\section*{Pump-down time with an open Roots bypass valve}

\subsection*{Statement}

A Roots pump with displacement rate $S_{\mathrm{th}}$ draws gas from a chamber and delivers it to a backing pump of speed $S_b<S_{\mathrm{th}}$. A bypass valve leads from the Roots outlet back to its inlet and limits the pressure difference across the Roots pump to $D>0$. Let $p$ be the chamber pressure and $V$ the chamber volume. While the valve is open, the pumping speed at the chamber is
\begin{equation}
S(p)=S_b\left(1+\frac{D}{p}\right),
\label{speed}
\end{equation}
and the time from pressure $p_0$ down to $p_1$ is
\begin{equation}
t=\frac{V}{S_b}\,\ln\frac{p_0+D}{p_1+D},\qquad p_c\le p_1\le p_0 .
\label{time}
\end{equation}
The valve closes when the chamber pressure has fallen to
\begin{equation}
p_c=\frac{D\,S_b}{S_{\mathrm{th}}-S_b}.
\label{close}
\end{equation}

\subsection*{Premises and conventions}

\begin{itemize}
\item The Roots pump is ideal: it removes the volume $S_{\mathrm{th}}$ per unit time at its inlet pressure, and no gas leaks back through its gaps.
\item The backing pump has the constant speed $S_b$ at its own inlet, where the pressure is $p_f$, the foreline pressure.
\item The valve is closed as long as $p_f-p<D$. When it is open, it passes just the flow that holds $p_f-p=D$.
\item The foreline stores no gas, the pipes have no flow resistance, and there are no leaks and no outgassing.
\item The gas is ideal and has the temperature $T_p$ at both pumps and in the valve. The chamber has this temperature too, until Problem 7 lifts that premise.
\item A throughput $Q$ is pressure times volume per unit time, referred to $T_p$. It carries the amount of gas $Q/(RT_p)$ per unit time, so throughputs add at a junction.
\item All pressures are absolute, and $t=0$ is the moment at which the Roots pump starts, at $p=p_0$.
\end{itemize}

\subsection*{Problem 1: speed at the chamber}

The valve is open and holds the difference $D$. Find the net throughput leaving the chamber and the pumping speed there.

\paragraph{Solution.} The throughput is $Q=S_b(p+D)$, and the speed is that of \eqref{speed}.

\emph{Proof.} Let $Q_v$ be the throughput that returns through the valve. The Roots pump takes in $S_{\mathrm{th}}p$, of which $Q_v$ comes from the valve and the rest from the chamber:
\begin{equation}
Q=S_{\mathrm{th}}\,p-Q_v .
\label{inlet}
\end{equation}
At the outlet the same $S_{\mathrm{th}}p$ arrives, $Q_v$ turns back, and the remainder enters the backing pump. Since the foreline stores no gas,
\begin{equation}
S_{\mathrm{th}}\,p-Q_v=S_b\,p_f=S_b(p+D).
\label{outlet}
\end{equation}
The left sides agree, so $Q=S_b(p+D)$. The speed at the chamber is defined by $S=Q/p$, which gives \eqref{speed}.

The displacement rate $S_{\mathrm{th}}$ has dropped out. With the valve open, a larger Roots pump sends more gas around the loop and leaves the chamber speed unchanged. The gain over the backing pump alone is the factor $1+D/p$, which equals 2 at $p=D$ and grows as the pressure falls.

\subsection*{Problem 2: time with the valve open}

Find the pressure as a function of time, and the time from $p_0$ to $p_1$, while the valve stays open.

\paragraph{Solution.} The time is given by \eqref{time}, and the pressure follows
\begin{equation}
p(t)=(p_0+D)\,e^{-S_bt/V}-D .
\label{pressure}
\end{equation}

\emph{Proof.} The chamber loses gas at the rate $Q$ found in Problem 1:
\begin{equation}
V\frac{dp}{dt}=-S_b(p+D).
\label{ode}
\end{equation}
Separation of the variables gives
\begin{equation}
t=\frac{V}{S_b}\int_{p_1}^{p_0}\frac{dp}{p+D}
=\frac{V}{S_b}\ln\frac{p_0+D}{p_1+D}.
\end{equation}
Solving for $p_1=p(t)$ yields \eqref{pressure}.

The quantity that decays exponentially is the foreline pressure $p+D$, with the time constant $V/S_b$ of the backing pump. For $D\to0$ the result becomes $(V/S_b)\ln(p_0/p_1)$, the time of the backing pump alone. Continued without end, \eqref{pressure} would reach $p=0$ at the finite time $(V/S_b)\ln(1+p_0/D)$ and then turn negative. The open stage must therefore end at a positive pressure, which the next problem supplies.

\subsection*{Problem 3: closing of the valve}

Find the pressure at which the valve closes, and show that the valve is open above it and closed below it.

\paragraph{Solution.} The closing pressure is $p_c$ of \eqref{close}, and the valve flow above it is
\begin{equation}
Q_v=(S_{\mathrm{th}}-S_b)(p-p_c).
\label{valve}
\end{equation}

\emph{Proof.} Equation \eqref{outlet} gives
\begin{equation}
Q_v=S_{\mathrm{th}}\,p-S_b(p+D)=(S_{\mathrm{th}}-S_b)\,p-S_bD,
\end{equation}
which is \eqref{valve} with $p_c$ from \eqref{close}. Gas flows through the valve from the higher to the lower pressure, so an open valve requires $Q_v>0$, hence $p>p_c$.

Now suppose that the valve is closed. Then the whole intake of the Roots pump reaches the backing pump, $S_{\mathrm{th}}p=S_bp_f$, and the difference is
\begin{equation}
p_f-p=\left(\frac{S_{\mathrm{th}}}{S_b}-1\right)p=D\,\frac{p}{p_c}.
\label{difference}
\end{equation}
This respects the limit $D$ if and only if $p\le p_c$. The two cases exclude each other and together cover all positive pressures, so each chamber pressure fixes the state of the valve.

\subsection*{Problem 4: the whole evacuation}

The final pressure $p_1$ lies below $p_c$, and $p_0$ lies above it. Find the total time $t_{\mathrm{tot}}$.

\paragraph{Solution.} The two stages add up to
\begin{equation}
t_{\mathrm{tot}}=\frac{V}{S_b}\ln\frac{p_0+D}{p_c+D}
+\frac{V}{S_{\mathrm{th}}}\ln\frac{p_c}{p_1}.
\label{total}
\end{equation}

\emph{Proof.} The first term is \eqref{time} taken down to $p_c$. Below $p_c$ the valve is closed, so \eqref{inlet} with $Q_v=0$ gives $Q=S_{\mathrm{th}}p$ and
\begin{equation}
V\frac{dp}{dt}=-S_{\mathrm{th}}\,p .
\end{equation}
Its integral from $p_c$ to $p_1$ is the second term. The pressure falls throughout this stage, so by Problem 3 the valve does not reopen.

The speed is continuous at the transition, because \eqref{close} implies
\begin{equation}
p_c+D=p_c\,\frac{S_{\mathrm{th}}}{S_b}
\quad\Longrightarrow\quad
S_b\left(1+\frac{D}{p_c}\right)=S_{\mathrm{th}} .
\label{match}
\end{equation}
Since $1+D/p$ falls with rising $p$, both stages are contained in one expression,
\begin{equation}
S(p)=\min\left\{S_{\mathrm{th}},\;S_b\left(1+\frac{D}{p}\right)\right\}.
\label{min}
\end{equation}

\subsection*{Problem 5: time gained over a delayed start}

Without a bypass valve the difference can be kept within $D$ by starting the Roots pump later. Until then the backing pump evacuates the chamber alone, through a path without resistance. Find the latest start that loses no further time, and the time that the valve saves.

\paragraph{Solution.} The Roots pump starts at $p_c$, and the valve saves
\begin{equation}
\Delta t=\frac{V}{S_b}\left[\ln\frac{S_{\mathrm{th}}}{S_b}-\ln\left(1+\frac{D}{p_0}\right)\right].
\label{saving}
\end{equation}

\emph{Proof.} By \eqref{difference} a Roots pump without valve flow keeps the difference within $D$ from $p_c$ downwards. An earlier start breaks the limit, and a later one prolongs the stage with the smaller speed $S_b$. Below $p_c$ both procedures run alike. Above it they differ by
\begin{equation}
\Delta t=\frac{V}{S_b}\ln\frac{p_0}{p_c}-\frac{V}{S_b}\ln\frac{p_0+D}{p_c+D}
=\frac{V}{S_b}\ln\left(\frac{p_c+D}{p_c}\cdot\frac{p_0}{p_0+D}\right).
\end{equation}
Equation \eqref{match} turns the first fraction into $S_{\mathrm{th}}/S_b$, which gives \eqref{saving}. The saving is positive for $p_0>p_c$ and stays below $(V/S_b)\ln(S_{\mathrm{th}}/S_b)$.

\subsection*{Problem 6: what a larger difference brings and costs}

Find how $t_{\mathrm{tot}}$ responds to the valve setting $D$ at fixed $p_0>p_c>p_1$, and the power that the rotors deliver to the gas. Friction is left out.

\paragraph{Solution.} A larger $D$ shortens the evacuation:
\begin{equation}
\frac{dt_{\mathrm{tot}}}{dD}=-\frac{V\,Q_v(p_0)}{S_b\,S_{\mathrm{th}}\,D\,(p_0+D)}<0 .
\label{slope}
\end{equation}
With the valve open the power is $P=S_{\mathrm{th}}D$, independent of the chamber pressure.

\emph{Proof.} Both $p_c$ and $p_c+D$ are proportional to $D$, so the derivative of either logarithm with respect to $D$ is $1/D$. Equation \eqref{total} then gives
\begin{equation}
\frac{dt_{\mathrm{tot}}}{dD}=\frac{V}{S_b}\left(\frac{1}{p_0+D}-\frac1D\right)+\frac{V}{S_{\mathrm{th}}D}
=-\frac{V\left[S_{\mathrm{th}}p_0-S_b(p_0+D)\right]}{S_bS_{\mathrm{th}}D(p_0+D)} .
\end{equation}
The bracket is the valve flow at the start, positive because $p_0>p_c$.

For the power, the rotors push the volume $S_{\mathrm{th}}\,dt$ against the pressure difference $p_f-p$ during $dt$. The work is $S_{\mathrm{th}}(p_f-p)\,dt$, and an open valve sets $p_f-p=D$. After closing, \eqref{difference} gives $P=S_{\mathrm{th}}D\,p/p_c$, which falls with the pressure. The valve setting thus caps the power at $S_{\mathrm{th}}D$.

\subsection*{Problem 7: a hot chamber}

A furnace tube of volume $V_h$ has the fixed gas temperature $T_h$. It is joined to cold parts of volume $V_k$ at $T_p$. The pressure $p$ is the same in both, and the gas cools to $T_p$ before it reaches the pumps. Find the volume to be used in the formulas above.

\paragraph{Solution.} All times hold with the equivalent volume
\begin{equation}
V=V_h\,\frac{T_p}{T_h}+V_k .
\label{volume}
\end{equation}

\emph{Proof.} The amount of gas in the two parts is
\begin{equation}
n=\frac{p}{R}\left(\frac{V_h}{T_h}+\frac{V_k}{T_p}\right).
\end{equation}
The pumps remove the amount $Q/(RT_p)$ per unit time. Setting $dn/dt=-Q/(RT_p)$ and multiplying by $RT_p$ gives
\begin{equation}
\left(V_h\frac{T_p}{T_h}+V_k\right)\frac{dp}{dt}=-Q .
\end{equation}
This is the earlier balance with $V$ from \eqref{volume}. The throughput $Q$ depends on the pressures at the pumps and is unchanged. For $T_h>T_p$ the tube holds less gas at a given pressure than a cold one, and it empties faster.

\subsection*{Problem 8: batch furnace tube before nitride deposition}

A model batch furnace is to be evacuated before a nitride deposition. The tube has 0.2 m$^3$ at 900 K, and the cold parts have 0.04 m$^3$ at 300 K, the pump temperature. A slow first stage has brought the pressure to 20000 Pa, where the Roots pump starts. The target is 10 Pa. The assumed pump data are $S_b=$ 0.02 m$^3$/s, $S_{\mathrm{th}}=$ 0.1 m$^3$/s and $D=$ 4000 Pa. Find the evacuation time, and compare it with a delayed Roots start and with the backing pump alone.

\paragraph{Solution.} The model furnace reaches its target after 13.3 s. A delayed start takes 20.9 s, and the backing pump alone takes 40.5 s.

\emph{Proof.} The steps follow the chain.

\begin{enumerate}
\item Equation \eqref{volume} gives the equivalent volume $V=$ 0.107 m$^3$.
\item Equation \eqref{close} gives the closing pressure $p_c=$ 1000 Pa. It lies between the target and the starting pressure, so both stages occur.
\item With the valve open, \eqref{time} from $p_0$ to $p_c$ gives 8.37 s.
\item With the valve closed, the second term of \eqref{total} gives 4.91 s. The sum is the total stated above.
\item For the delayed start, the first stage is replaced by $(V/S_b)\ln(p_0/p_c)$. The valve saves 7.61 s, in agreement with \eqref{saving}.
\item The backing pump alone needs $(V/S_b)\ln(p_0/p_1)$, which is 3.05 times the total with the Roots pump and its valve.
\end{enumerate}

The course of the evacuation is summarised below. The third row is the moment of closing.

\begin{center}
\begin{tabular}{rrrrr}
$p$ (Pa) & $p_f$ (Pa) & $S$ (m$^3$/s) & $Q_v$ (Pa\,m$^3$/s) & $t$ (s)\\
\hline
20000 & 24000 & 0.0240 & 1520 & 0\\
4000 & 8000 & 0.0400 & 240 & 5.86\\
1000 & 5000 & 0.1 & 0 & 8.37\\
10 & 50 & 0.1 & 0 & 13.3\\
\end{tabular}
\end{center}

Two consequences follow for this model. First, every time is proportional to $V$. Inserting the geometric volume $V_h+V_k$ in place of the equivalent one would overstate the evacuation time by the factor 2.25. Second, the power delivered to the gas is $S_{\mathrm{th}}D=$ 400 W throughout the open stage and falls after the valve has closed. By \eqref{slope} a higher valve setting would shorten the evacuation, at the price of a proportionally higher power in the open stage.

Steps 3 to 6 of the chain are extended here to every pressure on the way to the target: the plot shows the time from $p_0=$ 20000 Pa down to $p$ for the three procedures, with $V=$ 0.107 m$^3$, $S_b=$ 0.02 m$^3$/s, $S_{\mathrm{th}}=$ 0.1 m$^3$/s and $D=$ 4000 Pa held fixed. Above $p_c$ the delayed start coincides with the backing pump alone, and the valve gains its whole lead there. Below $p_c$ the two procedures with the Roots pump stay 7.61 s apart, while the backing pump alone falls further behind.

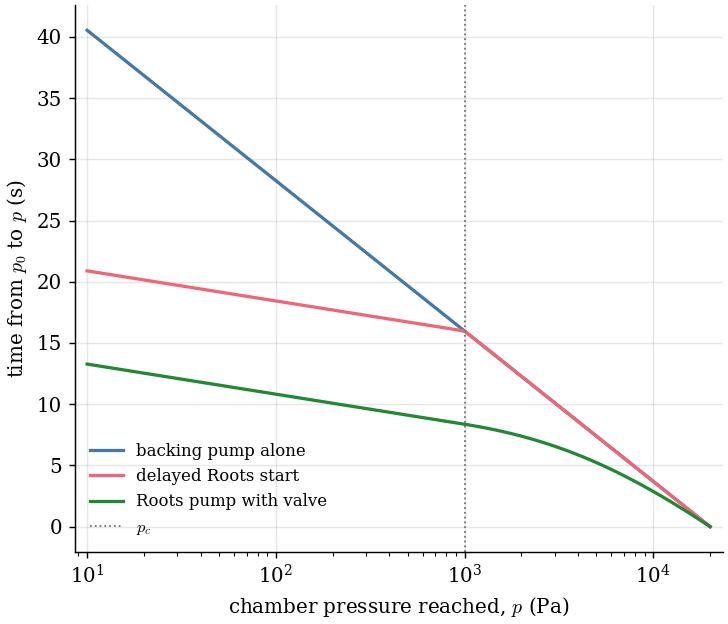

